APPENDIX. SUB-THERMAL SWING OF A DIRAC-SOURCE TRANSISTOR

Conventions and premises

The device is an n-type transistor with a graphene source and a carbon-nanotube channel. Energies E are measured from the source Fermi level. The graphene is p-doped, so its Dirac energy E_D is positive. The gate moves φ, the highest point of the nanotube conduction-band edge between source and drain, and leaves E_D fixed. Electrons with E > φ can cross; tunnelling below φ, the nanotube valence band and its higher subbands are left out of the model. Transport in the channel is ballistic. The symbols k, T, q and h denote Boltzmann's constant, temperature, elementary charge and Planck's constant, and ħ = h/2π. The wavevector is written κ. The central variable is

x = (E_D − φ)/kT,

which is positive when the barrier top lies below the Dirac energy. A prime denotes d/dx.

PROBLEM 1. The energy dependence of the source

Near each of its two valleys the source has the bands E − E_D = ±√((ħvκ)² + Δ²), where v is the band velocity. Graphene without a gap has Δ = 0; the gap is 2Δ otherwise. Find the density of states per area, and from it a model for the transmission into the nanotube.

Solution. Two spins and two valleys give a fourfold degeneracy. The number of states per area in a ring dκ is 4 · 2πκ dκ/(2π)² = 2κ dκ/π. With ε = |E − E_D|, differentiating the band relation gives

dε/dκ = (ħv)² κ/ε.

The density of states is therefore

D(E) = (2κ/π)/(dε/dκ) = 2|E − E_D|/(π(ħv)²) for |E − E_D| > Δ,

and zero inside the gap. The gap removes states near E_D and leaves the linear law outside it unchanged.

The coupling between graphene and nanotube is taken as weak, with a matrix element that does not depend on energy. The transmission of each nanotube mode is then modelled as proportional to D(E):

𝒯(E) = |E − E_D|/E₁ for |E − E_D| > Δ, and 𝒯(E) = 0 inside the gap.

The energy E₁ sets the strength of the coupling. Since a transmission cannot exceed 1, the model requires |E − E_D| < E₁ for the energies that carry the current.

PROBLEM 2. The current over the barrier

Take Δ = 0. The lowest nanotube conduction subband has four modes, from two spins and two valleys. The drain Fermi level lies at −qV_D. Find the current when φ is well above kT.

Solution. The Landauer formula gives

I = (4q/h) ∫ 𝒯(E) [f_S(E) − f_D(E)] dE, from E = φ to ∞,

with Fermi functions f_S and f_D. Write u = E/kT and w_D = qV_D/kT. Combining the two fractions gives

f_S − f_D = exp(−u)[1 − exp(−w_D)] / {[1 + exp(−u)][1 + exp(−u − w_D)]}.

For V_D > 0 and E ≥ φ, each bracket in the denominator lies between 1 and 1 + exp(−φ/kT). Replacing the denominator by 1 thus overestimates the current by a factor smaller than [1 + exp(−φ/kT)]². This is the Boltzmann form, used from here on.

Substitute E = φ + kT t. Then |E − E_D| = kT |t − x|, and

I = I₁ exp(−φ/kT) g(x), with I₁ = (4q/h) [(kT)²/E₁] [1 − exp(−qV_D/kT)],

g(x) = ∫ |t − x| exp(−t) dt, from t = 0 to ∞.

For x > 0 the integral splits at the Dirac energy, t = x:

lower branch, 0 < t < x: ∫ (x − t) exp(−t) dt = x − 1 + exp(−x),
upper branch, t > x: ∫ (t − x) exp(−t) dt = exp(−x).

The sum is

g(x) = x − 1 + 2 exp(−x).

The two branches contribute one exponential each. The drain voltage enters through I₁ alone, so at fixed V_D it does not affect the logarithmic slope of the current with φ.

The integral includes energies above E_D + E₁, where the model transmission would exceed 1. With ε₁ = E₁/kT, their contribution to g is (1 + ε₁) exp(−x − ε₁), which is evaluated in Problem 7.

PROBLEM 3. The swing

The gate acts as φ = φ₀ − λqV_G, with a constant gate efficiency 0 < λ ≤ 1. Find the swing S = dV_G/d(log₁₀ I) for x > 0, and the range in which it is smaller than that of a source with constant transmission.

Solution. Since φ = E_D − kT x, the current is proportional to exp(x) g(x) at fixed E_D. Its logarithmic derivative is

d(ln I)/dx = 1 + g′/g = (g + g′)/g.

Here g′ = 1 − 2 exp(−x), so the exponentials cancel in the sum: g + g′ = x. With dx/dV_G = λq/kT,

S = (S₀/λ) g(x)/x = (S₀/λ) [x − 1 + 2 exp(−x)]/x, with S₀ = (kT/q) ln 10.

A constant transmission gives I ∝ exp(−φ/kT) and hence S = S₀/λ. The Dirac source is below this value when g(x) < x, that is, when 2 exp(−x) < 1:

S < S₀/λ for x > ln 2.

Values of the ratio λS/S₀ are:

x = 1/2: 1.43
x = 1: 0.736
x = 2: 0.635
x = 4: 0.759
x = 8: 0.875

For large x the ratio tends to 1, because the relative change of |E − E_D| across an interval kT becomes small. For x → 0 it diverges, because g → 1 while the denominator vanishes. A minimum lies between these limits.

PROBLEM 4. The smallest swing

Find the minimum of g(x)/x and trace its origin.

Solution. Differentiation gives

d(g/x)/dx = (x g′ − g)/x² = [1 − 2(1 + x) exp(−x)]/x².

The function (1 + x) exp(−x) has the derivative −x exp(−x), so it falls steadily from 1 at x = 0 towards 0. The bracket therefore changes sign once, from negative to positive, and the single minimum x_m obeys

2(1 + x_m) exp(−x_m) = 1.

The root is x_m = 1.678. Inserting 2 exp(−x_m) = 1/(1 + x_m) into g/x gives

g(x_m)/x_m = [x_m − 1 + 1/(1 + x_m)]/x_m = x_m/(1 + x_m).

Thus

S_min = (S₀/λ) x_m/(1 + x_m) = 0.627 S₀/λ.

At 300 K, S₀ is 59.5 mV per decade. For λ = 1 the minimum is 37.3 mV per decade.

The upper branch causes this lower bound. If the lower branch acted alone, g would be replaced by g₋ = x − 1 + exp(−x). This function also satisfies g₋ + g₋′ = x, so the swing would be (S₀/λ) g₋/x. For small x this ratio approaches x/2 and tends to zero. Electrons above the Dirac energy keep the current finite as the lower branch is shut off, and so keep the swing from falling to zero.

With both branches the swing passes through a minimum at x_m and rises again at smaller x, whereas with the lower branch alone it keeps falling as x decreases. The plot shows λS/S₀ against x for the two cases, with Δ = 0 and the constant-transmission value 1 for reference. At large x the two curves merge, since the upper branch then contributes little.

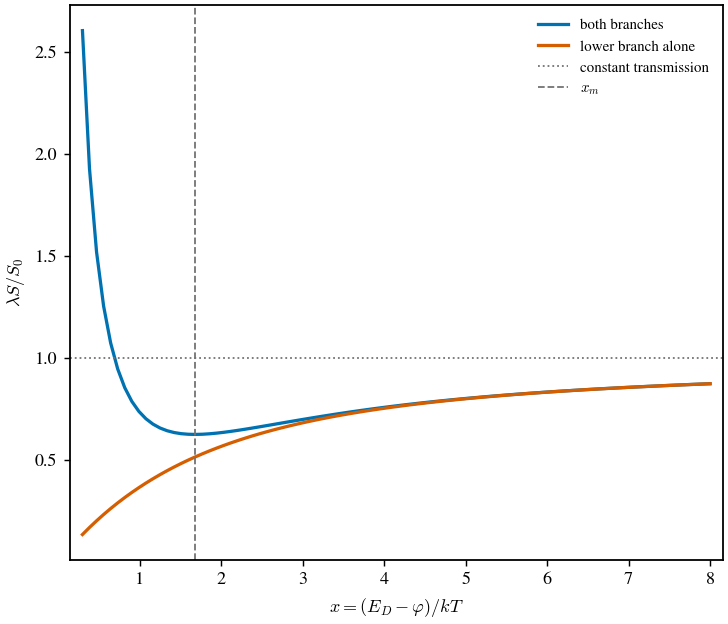

PROBLEM 5. The swing over a finite gate window

The minimum is a property of one bias point. Find the on/off ratio and the average swing when the gate voltage changes by ΔV and x rises from x_off to x_on.

Solution. The window in x has the width

w = x_on − x_off = λqΔV/kT.

Since I ∝ exp(x) g(x), the on/off ratio is

I_on/I_off = exp(w) g(x_on)/g(x_off).

The factor exp(w) is the ratio for constant transmission. The Dirac source multiplies it by g(x_on)/g(x_off). For large x_on this gain grows in proportion to x_on, whereas the thermal factor grows exponentially.

The average swing is

S_av = ΔV/log₁₀(I_on/I_off).

If the window starts at x_off = ln 2, every later point has S < S₀/λ by Problem 3, so S_av < S₀/λ as well. At this starting point g(ln 2) = ln 2, and

I_on/I_off = exp(w) g(x_on)/ln 2.

PROBLEM 6. A source with a gap

Let Δ > 0 and δ = Δ/kT. The variable x still refers to E_D, now the middle of the gap. Find the current and the swing for x > δ, where the barrier top lies below the source valence-band edge, and the current for −δ < x < δ.

Solution. For x > δ the integral of Problem 2 loses the interval x − δ < t < x + δ. The remaining parts are

lower band: x − 1 + (1 − δ) exp(δ − x),
upper band: (1 + δ) exp(−δ − x).

Their sum is

g_δ(x) = x − 1 + C exp(−x), with C = 2(cosh δ − δ sinh δ).

For δ = 0 this returns C = 2. The exponentials again cancel in g_δ + g_δ′ = x, so

S = (S₀/λ) g_δ(x)/x for x > δ.

At the valence-band edge, x → δ from above, the lower band contributes nothing and g_δ(δ) = (1 + δ) exp(−2δ). The swing there is

S_edge = (S₀/λ) (1 + δ) exp(−2δ)/δ.

To see when this is the smallest value for x > δ, use the derivative

d(g_δ/x)/dx = [1 − C(1 + x) exp(−x)]/x².

If C ≤ 0, the bracket is positive. If C > 0, the bracket increases with x, because (1 + x) exp(−x) decreases. In both cases it is enough that the bracket is not negative at x = δ, where it equals

δ² − (1 + δ)² exp(−2δ).

Hence the swing is smallest at the edge when δ ≥ (1 + δ) exp(−δ). As δ grows, S_edge tends to zero: a wide gap removes the positive lower bound found for the gapless source.

A finite gap leaves a current floor. For −δ < x < δ, raising the barrier removes no occupied source states from the current, and the upper band supplies the constant value

I_floor = I₁ exp(−E_D/kT) (1 + δ) exp(−δ).

The swing therefore diverges inside the gap. The derivative of (1 + δ) exp(−δ) is −δ exp(−δ), so a wider gap lowers the floor at fixed E_D.

PROBLEM 7. Graphene source on a carbon-nanotube channel

Apply the results at 300 K, with V_D = 0.3 V and a gate window ΔV = 0.2 V. The model device has the assumed parameters E_D = 0.40 eV, E₁ = 2 eV and λ = 0.95. Find the smallest swing, the currents at the ends of a window that starts at x_off = ln 2, and the average swing. Then repeat the window for a source with an assumed half-gap Δ = 0.05 eV, starting at its valence-band edge.

Solution.

(a) Smallest swing. The minimum occurs at

φ_m = E_D − x_m kT = 0.357 eV,

which is 43.4 meV below the Dirac energy. With the assumed gate efficiency,

S_min = 39.3 mV per decade.

A constant transmission at the same gate efficiency gives 62.7 mV per decade.

(b) Gate window. The width is w = 7.35, so x rises from ln 2 to x_on = 8.04. The barrier falls from 0.382 eV to 0.192 eV. The current prefactor is I₁ = 51.8 nA, and the currents are

I_off = 13.7 fA,
I_on = 216 pA.

Their ratio is 1.58 × 10⁴, or 4.20 decades. The average swing is

S_av = 47.6 mV per decade.

Constant transmission would give a ratio of 1560 in the same window. The gain from the Dirac source is the factor g(x_on)/ln 2 = 10.2. The average swing exceeds S_min because the window extends well beyond x_m.

(c) Consistency with the premises. The Boltzmann form is least accurate at the lowest barrier. There the bound of Problem 2 limits the overestimate of I_on to less than 0.12 percent. At the barrier top in the on state, the transmission is 0.10, below 1. The energies above E_D + E₁ contribute a fraction 1.4 × 10⁻³² of g at x_off, so they do not affect the printed digits.

(d) Source with a gap. Here δ = 1.93, which satisfies the condition δ ≥ (1 + δ) exp(−δ). The smallest swing is therefore at the valence-band edge:

S_edge = 1.99 mV per decade.

This is the slope at a single point. For the whole window, x rises from δ to δ + w, and

I_on/I_off = exp(w) g_δ(δ + w)/g_δ(δ) = 2.10 × 10⁵.

The average swing is 37.6 mV per decade, compared with 47.6 mV per decade for the gapless source. The off current equals the floor, 4.19 fA. For the lowest barrier in this window, 0.160 eV, the Boltzmann bound is 0.41 percent.

In this model the gapless graphene source reaches a sub-thermal swing because its supply of electrons shrinks as the barrier approaches E_D from below. The upper branch limits the reduction to the factor x_m/(1 + x_m). A gap suppresses that branch, which lowers both the swing at the band edge and the average over the stated window.